## Appendix: Scaling of the migration-enhanced limiting current

### Premises and scaling group

A cation A of charge number $z_+$ is discharged at $x=0$. Its bulk concentration $c_+$ is held at $x=\delta$, the outer edge of a stagnant film. The solution is dilute, ideal, isothermal, electroneutral and fully dissociated, and transport is steady. Diffusivities are constant and obey the Nernst–Einstein relation. Discharge of A is the sole electrode reaction, and no ions react within the film. Cathodic current density $i$ is counted positive, and $\varphi=F\Phi/RT$ is the scaled potential in the solution, with $\varphi(\delta)=0$.

The flux of A towards the electrode is

$$\frac{i}{z_+F}=D_+\left(\frac{dc_+}{dx}+z_+c_+\frac{d\varphi}{dx}\right),$$

where $c_+$ inside the derivative and the migration term denotes the local value. Every other ion has zero flux, so its diffusivity divides out of its own equation. The quantities $i,F,D_+,c_+,\delta$ involve four independent dimensions (current, time, length, amount) and therefore form one group, $i\delta/(FD_+c_+)$. It can depend only on charge numbers and concentration ratios. With the pure-diffusion current $i_D=z_+FD_+c_+/\delta$, define $E=i_L/i_D$.

### Binary salt

Zero anion flux and electroneutrality give $d\varphi/dx=|z_-|^{-1}\,d\ln c_+/dx$. Inserting this and integrating from zero surface concentration to the bulk gives

$$i_L=\frac{z_+FD_+c_+}{\delta}\left(1+\frac{z_+}{|z_-|}\right)=\frac{z_+FDc_+}{(1-t_+)\delta}.$$

The second form uses the salt diffusivity $D=D_+D_-(z_++|z_-|)/(z_+D_++|z_-|D_-)$ and the transference number $t_+=z_+D_+/(z_+D_++|z_-|D_-)$. Diffusion dominates for $z_+\ll|z_-|$ and migration for $z_+\gg|z_-|$; the two shares are equal at $z_+=|z_-|$.

### Added support

Let the anion be univalent, and add an inert univalent cation B with the same anion. Write $z=z_+$ and let $r=c_B/c_+$ be the bulk support ratio. Zero flux makes the anion and B concentrations, in units of bulk $c_+$, equal to $(z+r)e^{\varphi}$ and $re^{-\varphi}$. Electroneutrality then gives the local concentration of A in the same units:

$$a(\varphi)=\frac{(z+r)e^{\varphi}-re^{-\varphi}}{z}.$$

Integrating the flux equation across the film gives $i/i_D=\int_{\varphi_0}^{0}(a'+za)\,d\varphi$. Since $a'>0$ and $a\ge0$, the current grows as the surface potential $\varphi_0$ falls, until $a(\varphi_0)=0$. This occurs at $\varphi_0=-\tfrac12\ln(1+z/r)$. The diffusion term integrates to 1, and the migration term supplies the rest:

$$E=1+z+2r-2\sqrt{r(r+z)}=1+\left(\sqrt{r+z}-\sqrt r\right)^2.$$

For $z=1$ this is $E=2[1+r-\sqrt{r(1+r)}]$, which falls from 2 at $r=0$ towards 1, as $1+1/(4r)$ at large $r$. For any $z$, $(E-1)/z$ depends on $r/z$ alone.

### Limits and crossover

Expanding the square root gives

- $r\ll z$: $E=1+z-2\sqrt{zr}+2r+\dots$
- $r\gg z$: $E=1+z^2/(4r)-z^3/(8r^2)+\dots$

The same two lines give the regimes of $z$ at fixed $r$. The first correction at weak support is a square root, so $E$ has infinite slope at $r=0$.

Setting $E-1=\varepsilon$, with $0<\varepsilon<z$, and solving for $r$ yields

$$r=\frac{(z-\varepsilon)^2}{4\varepsilon}.$$

Half the unsupported excess, $\varepsilon=z/2$, remains at $r=z/8$, which marks the crossover.

A cation of higher charge keeps a larger enhancement at every support ratio, as the curves of $E$ against $r$ show for $z=1$, 2 and 3 with univalent B and anion. Each curve falls from near $1+z$ towards 1, and the marked half-excess point moves to larger $r$ as $z$ rises.

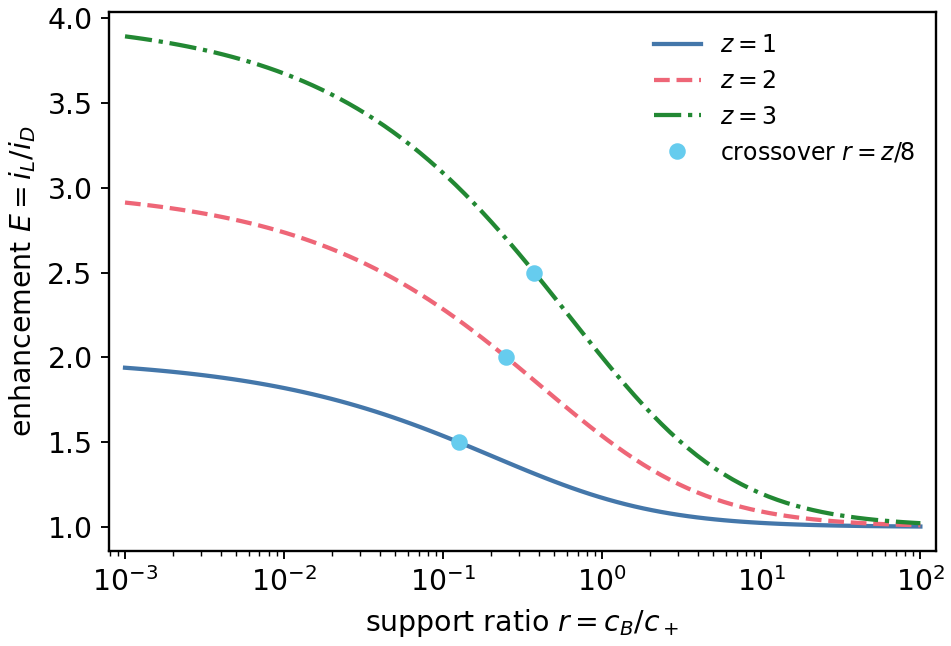

At fixed $r$, $i_L$ is proportional to $D_+$, $c_+$ and $1/\delta$. At fixed support concentration $b=rc_+$, the dependence on $c_+$ becomes

$$\frac{i_L\delta}{zFD_+}=c_++\left(\sqrt{b+zc_+}-\sqrt b\right)^2.$$

The right side tends to $c_++z^2c_+^2/(4b)$ for $zc_+\ll b$, and to $(1+z)c_+-2\sqrt{zbc_+}+2b$ for $zc_+\gg b$. The crossover lies at $c_+=8b/z$.

The potential drop across the film is $(RT/2F)\ln(1+z/r)$. It tends to $(RT/2F)[\ln(z/r)+r/z]$ at weak support and to $(RT/F)\,z/(2r)$ at strong support.

### Numbers for a copper wiring film

Consider a model bath for plating copper wiring: a salt CuX₂ with univalent X⁻, supported by BX, so that $z=2$. The bath has $c_+=$ 200 mol/m³ and $T=$ 300 K. The assumed parameters are $D_+=$ 7 × 10⁻¹⁰ m²/s and $\delta=$ 50 µm. Then $i_D=$ 540 A/m².

| $r$ | $E$ | $i_L$ (A/m²) | Film potential drop (mV) |
|---|---|---|---|
| 0 | 3 | 1620 | diverges |
| 0.01 | 2.74 | 1480 | 68.6 |
| 0.25 | 2.00 | 1080 | 28.4 |
| 1 | 1.54 | 830 | 14.2 |
| 10 | 1.09 | 590 | 2.36 |

The row $r=$ 0.25 is the crossover $z/8$. At $r=$ 0.01 the three-term weak-support expansion of $E$, $3-2\sqrt{2r}+2r$, gives 2.737 against 2.736 from the full formula. At $r=$ 10 the strong-support expansion $1+1/r-1/r^2$ gives 1.090 against 1.091. Reducing the excess to $\varepsilon=$ 0.1 requires $r=$ 9.03, or a support concentration of 1800 mol/m³.

Zn²⁺ deposition from ZnCl₂ has the same charge numbers. Under the same premises, including full dissociation, and with the same parameters, the table applies to it unchanged.